\section*{Silicon crossings in a four-die stack: question and solution key}

\subsection*{Question}

Four dies form two face-to-face pairs, and the two pairs are joined back-to-back. A signal runs from the device layer of the bottom die to the device layer of the top die. Each change below is made alone, starting from this reference stack. For each one, predict the sign and size of the change in the number of silicon bodies crossed and in the signal delay, first by reasoning and then by calculation.

\begin{enumerate}
\item[(a)] The top die is turned over.
\item[(b)] The second die from the bottom is turned over.
\item[(c)] All four dies are turned over in place, so that two back-to-back pairs are joined face-to-face.
\item[(d)] A third face-to-face pair is added on top, joined back-to-back to the stack.
\item[(e)] One silicon body is thinned from $50\,\mu\mathrm{m}$ to $30\,\mu\mathrm{m}$: first that of die 3, then instead that of die 4.
\end{enumerate}

\subsection*{Conventions and model}

Dies are numbered $i=1,\dots,N$ from the bottom, with $N\ge 2$. Each die has one silicon body and one device layer, which lies on the front of that body. The wiring lies in front of the device layer and is not counted as silicon. ``Face'' means the front, ``back'' the opposite side. For an end die, ``inward'' means towards the rest of the stack.

Every body spans the full footprint, and no conductor runs round the edge of the stack. The signal path runs steadily upward, so it crosses each body between its two ends once. Each crossing is made by one via that is as long as the body is thick.

For the delay, a model via is used. All bodies have the assumed thickness $h=50\,\mu\mathrm{m}$ unless a part changes it. The via conductor has the assumed radius $a=2.5\,\mu\mathrm{m}$. It is surrounded by a liner of assumed thickness $d=0.2\,\mu\mathrm{m}$ and assumed relative permittivity $\kappa=4$. The silicon outside the liner is a grounded conductor, the field in the liner is radial, and the via conductor has no resistance. A step source with the assumed resistance $R_s=1000\,\Omega$ drives the path. The wiring, the bonds and the receiver add no capacitance, and vias outside the path are not connected to it.

\subsection*{The crossing count}

Let $s_i=+1$ if die $i$ faces up and $s_i=-1$ if it faces down.

An interior die is entered on one side and left on the other. Its body is crossed once in either orientation, so the interior dies contribute $N-2$ crossings.

The path starts at the device layer of die 1. If this die faces up, its body lies below the start and is not crossed. If it faces down, its back faces inward and its body is crossed. The contribution is $(1-s_1)/2$. At the top die the directions are reversed, and the contribution is $(1+s_N)/2$. The number $e$ of end dies whose back faces inward is therefore
\begin{equation}
e=\frac{1-s_1}{2}+\frac{1+s_N}{2},\qquad e\in\{0,1,2\},
\end{equation}
and the total count is
\begin{equation}
n=N-2+e=N-1+\frac{s_N-s_1}{2}.
\label{eq:count}
\end{equation}

A count by bonds gives an independent check. Between the device layers of dies $i$ and $i+1$ the path crosses
\begin{equation}
m_i=\frac{1-s_i}{2}+\frac{1+s_{i+1}}{2}=1+\frac{s_{i+1}-s_i}{2}
\label{eq:bond}
\end{equation}
bodies. This is 0 for a face-to-face bond, 1 for a face-to-back bond and 2 for a back-to-back bond. In the sum over the $N-1$ bonds the interior orientations cancel:
\begin{equation}
\sum_{i=1}^{N-1}m_i=N-1+\frac{s_N-s_1}{2}=n .
\end{equation}
At fixed $N$ and fixed end orientations, the number of interior face-to-face bonds thus leaves the total unchanged.

In the reference stack the dies face up, down, up, down. Both end dies have their backs outward, so $e=0$ and
\begin{equation}
n_0=4-2+0=2 .
\end{equation}
The bonds give the same total, $0+2+0=2$. The two bodies crossed are those of dies 2 and 3.

\subsection*{From count to delay}

A charge $\lambda$ per length on the via conductor produces the radial field $\lambda/(2\pi\varepsilon_0\kappa r)$ in the liner. The voltage across the liner is
\begin{equation}
V=\int_a^{a+d}\frac{\lambda\,dr}{2\pi\varepsilon_0\kappa r}
=\frac{\lambda}{2\pi\varepsilon_0\kappa}\ln\!\left(1+\frac{d}{a}\right).
\end{equation}
One via of length $h$ then has the capacitance
\begin{equation}
C_1=\frac{\lambda h}{V}=\frac{2\pi\varepsilon_0\kappa h}{\ln(1+d/a)}
=0.145\,\mathrm{pF}.
\end{equation}
The vias of the path are joined by conductors without resistance, so they share one potential and their capacitances add to $C=nC_1$.

After a step of height $V_0$ at time $t=0$, the initially uncharged path follows $V(t)=V_0\left(1-e^{-t/(R_sC)}\right)$. The delay $\tau$ is defined as the time at which $V=V_0/2$:
\begin{equation}
\tau=R_sC\ln 2=n\,R_sC_1\ln 2 .
\label{eq:delay}
\end{equation}
For the reference stack
\begin{equation}
\tau_0=2R_sC_1\ln 2=200\,\mathrm{ps}.
\end{equation}
With equal bodies, a change $\Delta n$ in the count gives the relative change
\begin{equation}
\frac{\Delta\tau}{\tau_0}=\frac{\Delta n}{n_0}=\frac{\Delta n}{2}.
\label{eq:response}
\end{equation}

\subsection*{(a) Top die turned over}

\textbf{Reasoning.} The back of die 4 now faces inward, and its body lies between die 3 and the end of the path. One crossing is added to two, so the delay rises by half.

\textbf{Calculation.} With $s_1=+1$ and $s_4=+1$, Eq.~(\ref{eq:count}) gives $n=3$ and $\Delta n=+1$. The bonds confirm it: the upper one has become face-to-back, and $0+2+1=3$. The delay is
\begin{equation}
\tau=3R_sC_1\ln 2=301\,\mathrm{ps},\qquad
\frac{\Delta\tau}{\tau_0}=+50\,\% .
\end{equation}
The reference delay returns if all bodies are thinned to a common thickness $h_c$ with $3h_c=2h$, which gives $h_c=33.3\,\mu\mathrm{m}$.

\subsection*{(b) Second die turned over}

\textbf{Reasoning.} Die 2 is an interior die. The path crosses its body once before and after the change, so neither the count nor the delay changes.

\textbf{Calculation.} The dies now face up, up, up, down. The end orientations are unchanged, so $e=0$, $n=2$ and $\Delta n=0$. Two bonds have changed type: the face-to-face bond below die 2 and the back-to-back bond above it are both face-to-back now. Their contributions change from $0+2$ to $1+1$, and the sum over all bonds is $1+1+0=2$. Hence $\Delta\tau=0$.

\subsection*{(c) All four dies turned over}

\textbf{Reasoning.} Turning the interior dies has no effect on the count. Turning the two end dies brings both of their backs inward and adds one crossing at each end. The count rises from two to four, and the delay doubles.

\textbf{Calculation.} The dies face down, up, down, up. With $s_1=-1$ and $s_4=+1$,
\begin{equation}
n=4-1+\frac{1-(-1)}{2}=4,\qquad \Delta n=+2 .
\end{equation}
The bonds give $2+0+2=4$. The delay is
\begin{equation}
\tau=4R_sC_1\ln 2=401\,\mathrm{ps},\qquad
\frac{\Delta\tau}{\tau_0}=+100\,\% .
\end{equation}

\subsection*{(d) Third face-to-face pair added}

\textbf{Reasoning.} The former top die becomes an interior die, and its body is now crossed. The fifth die is also interior and adds another crossing. The new top die has its back outward and adds none. The count rises by two, as in part (c), and the delay doubles.

\textbf{Calculation.} With $N=6$, $s_1=+1$ and $s_6=-1$,
\begin{equation}
n=6-2+0=4,\qquad \Delta n=+2 .
\end{equation}
The five bonds give $0+2+0+2+0=4$. Equation~(\ref{eq:delay}) yields $\tau=401\,\mathrm{ps}$, a change of $+100\,\%$.

\subsection*{(e) One body thinned}

\textbf{Reasoning.} Thinning a body leaves every orientation unchanged, so the count stays at two. The delay responds if the thinned body lies on the path. Die 3 is crossed, so its thinning shortens the total via length and lowers the delay. Die 4 has its back outward and is not crossed, so its thinning has no effect.

\textbf{Calculation.} The capacitance is proportional to the total length of the vias on the path, which is $h_2+h_3$ in the reference stack. If $h_3$ changes from $h$ to $h'$ while $h_2=h$,
\begin{equation}
\frac{\Delta\tau}{\tau_0}=\frac{(h+h')-2h}{2h}=\frac{h'-h}{2h}
=-20\,\% ,
\end{equation}
and the delay becomes $\tau=160\,\mathrm{ps}$. If $h_4$ changes instead, $h_2+h_3$ is unchanged and $\Delta\tau=0$.

\subsection*{Summary of answers}

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $e$ & $n$ & $\Delta n$ & $\tau$ (ps)\\
\hline
Reference stack & 0 & 2 & -- & 200\\
(a) top die turned & 1 & 3 & $+1$ & 301\\
(b) second die turned & 0 & 2 & 0 & 200\\
(c) all dies turned & 2 & 4 & $+2$ & 401\\
(d) third pair added & 0 & 4 & $+2$ & 401\\
(e) die 3 thinned & 0 & 2 & 0 & 160\\
(e) die 4 thinned & 0 & 2 & 0 & 200\\
\hline
\end{tabular}
\end{center}

The counts follow from the die orientations and the stated path. The delays are those of the model via with its assumed parameters.

The plot below shows the voltage on the path after the step for every stack in the table, with $R_s=1000\,\Omega$ and all bodies $50\,\mu\mathrm{m}$ thick, apart from the one thinned to $30\,\mu\mathrm{m}$ in part (e). Each curve meets the line $V=V_0/2$ at its delay $\tau$. With equal bodies this point moves to later times as $n$ grows, while thinning die 3 moves it to an earlier time at the same count.

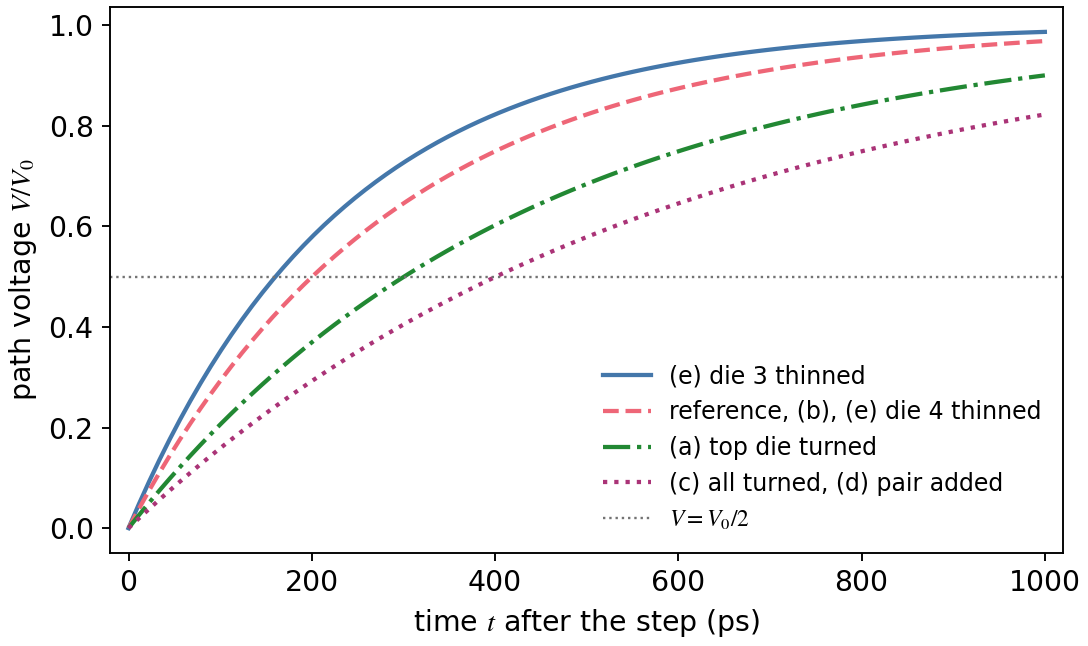

